# The chemical potential from inserting and removing one molecule

**Conventions.** The molecules are identical and rigid, and they obey classical statistics at temperature $T$. Boltzmann's constant is $k$, Planck's constant is $h$, and $\beta=1/kT$. The coordinate $x$ of a molecule comprises its position and orientation, with the orientations normalised so that $\int dx=V$, the volume. A molecule has mass $m$, thermal wavelength $\Lambda=h/\sqrt{2\pi mkT}$ and a rotational partition function $q$ that is independent of its surroundings.

The potential energy $U_N$ of $N$ molecules need not be a sum over pairs. It may be infinite (a hard core), and a forbidden configuration stays forbidden when a molecule is added.

## Problem 1. The insertion formula

The canonical partition function is

$$Q_N=\frac{q^N Z_N}{N!\,\Lambda^{3N}},\qquad Z_N=\int dx_1\cdots dx_N\,e^{-\beta U_N}.$$

Define the chemical potential as the free energy of adding one molecule, $\mu=-kT\ln(Q_{N+1}/Q_N)$. Split off the ideal-gas part and write the rest as an average over the $N$-molecule system.

**Solution.** The ratio of partition functions gives

$$\mu=\underbrace{kT\ln\frac{(N+1)\Lambda^3}{qV}}_{\mu_{\rm id}}\;\underbrace{-\,kT\ln\frac{Z_{N+1}}{VZ_N}}_{\mu_{\rm ex}}.$$

Without interactions $Z_N=V^N$, so the excess part $\mu_{\rm ex}$ vanishes. Define the binding energy of the added molecule as $\psi=U_{N+1}-U_N$, and introduce two ensembles on the same coordinates.

- **Ensemble 0** has the probability density $e^{-\beta U_N}/(VZ_N)$. The $N$ host molecules are in equilibrium among themselves, and a test molecule is placed uniformly at random without acting on them.
- **Ensemble 1** has the probability density $e^{-\beta U_{N+1}}/Z_{N+1}$. All $N+1$ molecules interact, and one of them is tagged.

Since $e^{-\beta U_{N+1}}=e^{-\beta U_N}e^{-\beta\psi}$,

$$\frac{Z_{N+1}}{VZ_N}=\int dx_1\cdots dx_{N+1}\,\frac{e^{-\beta U_N}}{VZ_N}\,e^{-\beta\psi}=\langle e^{-\beta\psi}\rangle_0 .$$

This is Widom's potential distribution theorem:

$$\boxed{\mu_{\rm ex}=-kT\ln\langle e^{-\beta\psi}\rangle_0}\tag{1}$$

An insertion that overlaps a hard core counts as a trial and contributes zero. For a single solute molecule of another species, the same steps hold with the solute's $\Lambda$ and $q$ and with the factor $N+1$ in $\mu_{\rm id}$ replaced by 1. Equation (1) then defines its solvation free energy.

## Problem 2. The two distributions and the inverse form

Let $P_0(e)$ and $P_1(e)$ be the probability densities of the binding energy in the two ensembles. Relate them, and obtain $\mu_{\rm ex}$ from ensemble 1, allowing for hard cores.

**Solution.** For finite $e$,

$$P_1(e)=\frac{1}{Z_{N+1}}\int dx_1\cdots dx_{N+1}\,\delta(e-\psi)\,e^{-\beta U_N}e^{-\beta\psi}.$$

The delta function fixes $\psi=e$, so the last factor comes out of the integral. What remains of the integral is $VZ_NP_0(e)$. With $VZ_N/Z_{N+1}=\exp(\beta\mu_{\rm ex})$,

$$\boxed{P_1(e)=P_0(e)\exp[-\beta(e-\mu_{\rm ex})]}\tag{2}$$

Any energy at which both distributions are nonzero therefore determines the excess chemical potential:

$$\mu_{\rm ex}=e+kT\ln\frac{P_1(e)}{P_0(e)}.\tag{3}$$

If $\mu_{\rm ex}$ is itself such an energy, the two distributions cross there.

Now multiply (2) by $\exp(\beta e)$ and integrate over finite $e$. The integral of $P_0$ over these energies is $f$, the probability that an insertion avoids every hard core, and we require $f>0$. Hence $\langle e^{\beta\psi}\rangle_1=f\,e^{\beta\mu_{\rm ex}}$, or

$$\boxed{\mu_{\rm ex}=kT\ln\langle e^{\beta\psi}\rangle_1-kT\ln f}\tag{4}$$

For $f=1$ this is the inverse form $\mu_{\rm ex}=kT\ln\langle e^{\beta\psi}\rangle_1$. With hard cores the second term is required, because overlapping configurations have zero weight in ensemble 1 and drop out of its average. The term $-kT\ln f$ is the value of (1) for a test molecule that has the hard core and no other interaction: the free energy of making room for it.

## Problem 3. Bounds and the number of trials

(a) Bound $\mu_{\rm ex}$ by mean binding energies. (b) For $f=1$ and a Gaussian $P_0$ with mean $\bar e$ and standard deviation $s$, find $\mu_{\rm ex}$ and $P_1$. (c) For that Gaussian, find how many independent insertions give $\langle e^{-\beta\psi}\rangle_0$ with a relative standard error $\eta$.

**Solution.** (a) Let $\langle\cdot\rangle_{0,f}$ denote the average over insertions that avoid the hard cores, so that $\langle e^{-\beta\psi}\rangle_0=f\langle e^{-\beta\psi}\rangle_{0,f}$. Jensen's inequality, $\langle e^y\rangle\ge e^{\langle y\rangle}$, applied to (4) and to (1), gives

$$\langle\psi\rangle_1-kT\ln f\;\le\;\mu_{\rm ex}\;\le\;\langle\psi\rangle_{0,f}-kT\ln f.\tag{5}$$

(b) Completing the square gives $\langle e^{-t\psi}\rangle_0=\exp(-t\bar e+t^2s^2/2)$ for real $t$. With $t=\beta$,

$$\mu_{\rm ex}=\bar e-\tfrac12\beta s^2 .$$

By (2), $P_1$ is a Gaussian of the same width centred at $\bar e-\beta s^2$. The excess chemical potential lies midway between the two means.

(c) Taking $t=2\beta$ shows that the relative variance of one weight $e^{-\beta\psi}$ is $\exp(\beta^2s^2)-1$. Averaging $K$ independent weights divides it by $K$, so

$$K=\frac{\exp(\beta^2s^2)-1}{\eta^2}.$$

For $\eta$ = 0.01, a width $s=kT$ requires 1.72 × 10⁴ insertions, and a width $s=3kT$ requires 8.10 × 10⁷.

## Problem 4. Constant pressure

At pressure $p$, take the partition function $\Delta_N=C\int_0^\infty dV\,e^{-\beta pV}Q_N(V)$, with $C$ independent of $N$ and $V$, and define $\mu=-kT\ln(\Delta_{N+1}/\Delta_N)$. Find the counterparts of (1) and (4).

**Solution.** In this problem both ensembles include the fluctuating volume. At each fixed volume, Problem 1 gives

$$Q_{N+1}(V)=Q_N(V)\,\frac{qV}{(N+1)\Lambda^3}\,\langle e^{-\beta\psi}\rangle_{0,V}.$$

Multiply by $Ce^{-\beta pV}$, integrate over $V$ and divide by $\Delta_N$. The factor $V$ stays inside the average:

$$\mu=-kT\ln\frac{q\,\langle Ve^{-\beta\psi}\rangle_0}{(N+1)\Lambda^3}.$$

Choose as reference the ideal gas of number density $(N+1)/\langle V\rangle_0$. Subtracting its chemical potential leaves

$$\boxed{\mu_{\rm ex}=-kT\ln\frac{\langle Ve^{-\beta\psi}\rangle_0}{\langle V\rangle_0}}\tag{6}$$

In ensemble 0 the test molecule has probability density $1/V$. The weight of a configuration in ensemble 1 is therefore its weight in ensemble 0 times $Ve^{-\beta\psi}/\langle Ve^{-\beta\psi}\rangle_0$. It follows that $\langle e^{\beta\psi}/V\rangle_1=f/\langle Ve^{-\beta\psi}\rangle_0$, and

$$\mu_{\rm ex}=kT\ln\left[\langle V\rangle_0\left\langle \frac{e^{\beta\psi}}{V}\right\rangle_1\right]-kT\ln f .$$

When the volume is held fixed, these two results reduce to (1) and (4).

## Problem 5. A lattice gas in contact with a process gas

A surface has $M$ equivalent sites and holds $N<M$ molecules, at most one per site. An adsorbed molecule has the partition function $q_s$, which includes its binding to the substrate. Each pair of occupied nearest-neighbour sites forms a bond of energy $-\varepsilon$, independent of the molecules' motion within their sites. Adapt (1), (2) and (4). Then find the pressure of an ideal gas above the surface at which $N$ and $N+1$ adsorbed molecules are equally probable.

**Solution.** The integral over $x$ becomes a sum over sites, and $M$ replaces $V$. Put $w=e^{\beta\varepsilon}$, and let $S_N$ be the sum of $w^{b}$ over all occupation patterns, where $b$ is the number of bonds. Then $Z_N=N!\,S_N$ and $Q_N=q_s^NS_N$, so

$$\mu=kT\ln\frac{N+1}{Mq_s}+\mu_{\rm ex},\qquad e^{-\beta\mu_{\rm ex}}=\frac{(N+1)S_{N+1}}{MS_N}.\tag{7}$$

An occupied site has $\psi=\infty$, which gives $f=1-N/M$. A vacant site with $n$ occupied neighbours has $\psi=-n\varepsilon$. Let $P_0(n)$ be the probability that an insertion finds such a site, and $P_1(n)$ the probability that the tagged molecule has $n$ neighbours. Equations (1), (2) and (4) become

$$e^{-\beta\mu_{\rm ex}}=\sum_nP_0(n)w^n,\qquad P_1(n)=P_0(n)\,w^ne^{\beta\mu_{\rm ex}},\qquad e^{\beta\mu_{\rm ex}}=\frac1f\sum_nP_1(n)w^{-n}.\tag{8}$$

The gas has number density $\beta p$ and chemical potential $\mu_g=kT\ln(\beta p\Lambda^3/q)$. When the surface exchanges molecules with it, the probability of $N$ adsorbed molecules is proportional to $e^{\beta\mu_gN}Q_N$. The probabilities of $N$ and $N+1$ are thus equal when $\mu_g=\mu$, that is, at

$$p=p_*\,\frac{N+1}{M}\,e^{\beta\mu_{\rm ex}},\qquad p_*=\frac{kT\,q}{\Lambda^3q_s}.\tag{9}$$

For $\varepsilon=0$, (8) gives $\mu_{\rm ex}=-kT\ln f$, and so $p=p_*(N+1)/(M-N)$. For large $M$ at fixed coverage $\theta=N/M$, this becomes the Langmuir isotherm $p=p_*\theta/(1-\theta)$. Its denominator is the hard-core factor $f$.

## Problem 6. CO₂ on graphite

A graphite surface is exposed to CO₂, of molecular mass 44 amu, at 200 K. Use the lattice constant $a$ = 2.461 Å (compiled value for 300 K, listed by Wikipedia) unchanged at this temperature. The following are assumptions of the model, and the results belong to this model.

- The sites form a triangular lattice of spacing $\sqrt3\,a$, represented by a periodic cell of $3\times3$ sites.
- The assumed bond strength is $\varepsilon$ = 10 meV.
- Each site is a classical isotropic harmonic well with an assumed depth $E_b$ = 0.25 eV and an assumed frequency $\nu$ = 10¹² s⁻¹.
- The molecule rotates as it does in the gas, and the gas is ideal.

For the step from three to four molecules in the cell, find $\mu_{\rm ex}$ by insertion, by removal and from the ratio of the distributions. Then find the pressure (9).

**Solution.** *Geometry.* The site spacing is 4.26 Å and the area per site is $3\sqrt3\,a^2/2$. Four molecules per cell correspond to 2.82 × 10¹⁴ molecules per cm².

Label the sites by integers $(u,v)$ modulo 3, along axes that enclose the angle $2\pi/3$. The neighbours lie at the offsets $\pm(1,0)$, $\pm(0,1)$ and $\pm(1,1)$. The value of $u+v$ modulo 3 divides the cell into three sublattices of three sites each. The six offsets lead to six distinct sites, and each offset changes the sublattice. Every site therefore neighbours all six sites of the other two sublattices.

*Counting.* Sublattice occupancies $(i,j,l)$ give $b=ij+jl+li$ bonds. They occur in $\binom3i\binom3j\binom3l$ patterns, times the number of distinct orderings of $(i,j,l)$. For each pattern, the last three columns count the vacant sites (three molecules) or the molecules (four molecules) that have $n$ occupied neighbours.

| Molecules | Occupancies | Patterns | Bonds | $n=1$ | $n=2$ | $n=3$ |
|---|---|---|---|---|---|---|
| 3 | (3,0,0) | 3 | 0 | 0 | 0 | 6 |
| 3 | (2,1,0) | 54 | 2 | 1 | 2 | 3 |
| 3 | (1,1,1) | 27 | 3 | 0 | 6 | 0 |
| 4 | (3,1,0) | 18 | 3 | 3 | 0 | 1 |
| 4 | (2,2,0) | 27 | 4 | 0 | 4 | 0 |
| 4 | (2,1,1) | 81 | 5 | 0 | 2 | 2 |

The pattern sums are

$$S_3=3+54w^2+27w^3,\qquad S_4=18w^3+27w^4+81w^5.$$

An insertion picks one of nine sites, so

$$P_0(1)=\frac{6w^2}{S_3},\qquad P_0(2)=\frac{12w^2+18w^3}{S_3},\qquad P_0(3)=\frac{2+18w^2}{S_3}.$$

These sum to $f=2/3$. A removal picks one of four molecules, so

$$P_1(1)=\frac{27w^3}{2S_4},\qquad P_1(2)=\frac{54w^4+81w^5}{2S_4},\qquad P_1(3)=\frac{9w^3+81w^5}{2S_4}.$$

For each $n$ the ratio is $P_1/P_0=w^n\,9S_3/(4S_4)$, as (7) and (8) require.

*Numbers.* Here $kT$ = 17.2 meV and $w$ = 1.79.

| $n$ | $P_0(n)$ | $P_1(n)$ | $-n\varepsilon+kT\ln(P_1/P_0)$ in meV |
|---|---|---|---|
| 1 | 0.0582 | 0.0416 | −15.8 |
| 2 | 0.428 | 0.547 | −15.8 |
| 3 | 0.181 | 0.412 | −15.8 |

By (3), each row gives the same excess chemical potential. Insertion, the first relation of (8), gives $\mu_{\rm ex}$ = -15.79 meV.

Removal gives $kT\ln\langle e^{\beta\psi}\rangle_1$ = -22.77 meV. Adding the cost of finding a vacant site, $-kT\ln f$ = 6.99 meV, restores $\mu_{\rm ex}$ = -15.79 meV. This value lies between the bounds (5), which are -16.71 meV and -14.85 meV. It is negative, so in this cell the attraction outweighs the blocking of sites.

The exact $\mu_{\rm ex}$ is compared with the bounds (5) and with the removal term $kT\ln\langle e^{\beta\psi}\rangle_1$ alone, as functions of the bond strength $\varepsilon$ for the step from three to four molecules at 200 K. At $\varepsilon=0$ both bounds equal the exact value, the cost $-kT\ln f$ = 6.99 meV of finding a vacant site, and they separate as the attraction grows and drives $\mu_{\rm ex}$ negative. The removal term alone is too low by this same cost at every $\varepsilon$, and over the range shown it lies even below the lower bound.

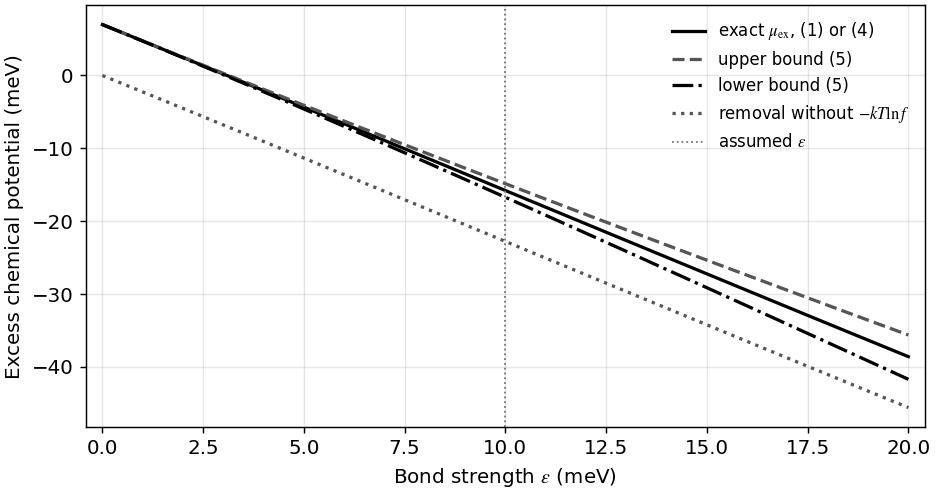

*Pressure.* Each of the three classical vibrations contributes a factor $kT/h\nu$, so $q_s=q\,e^{\beta E_b}(kT/h\nu)^3$ and

$$p_*=\frac{kT}{\Lambda^3}\left(\frac{h\nu}{kT}\right)^3e^{-\beta E_b}.$$

With $\Lambda$ = 0.186 Å, this gives $p_*$ = 2970 Pa. By (9), three and four molecules per cell are equally probable at

$$p=\tfrac49\,p_*\,e^{\beta\mu_{\rm ex}}=p_*\,\frac{S_3}{S_4},$$

which is 528 Pa. Omitting the hard-core term from the inverse form would multiply this pressure by $f=2/3$ and give 352 Pa. Without lateral attraction the same step would require $2p_*/3$, or 1980 Pa, so the attraction between the adsorbed CO₂ molecules lowers the model's pressure by a factor of 3.75.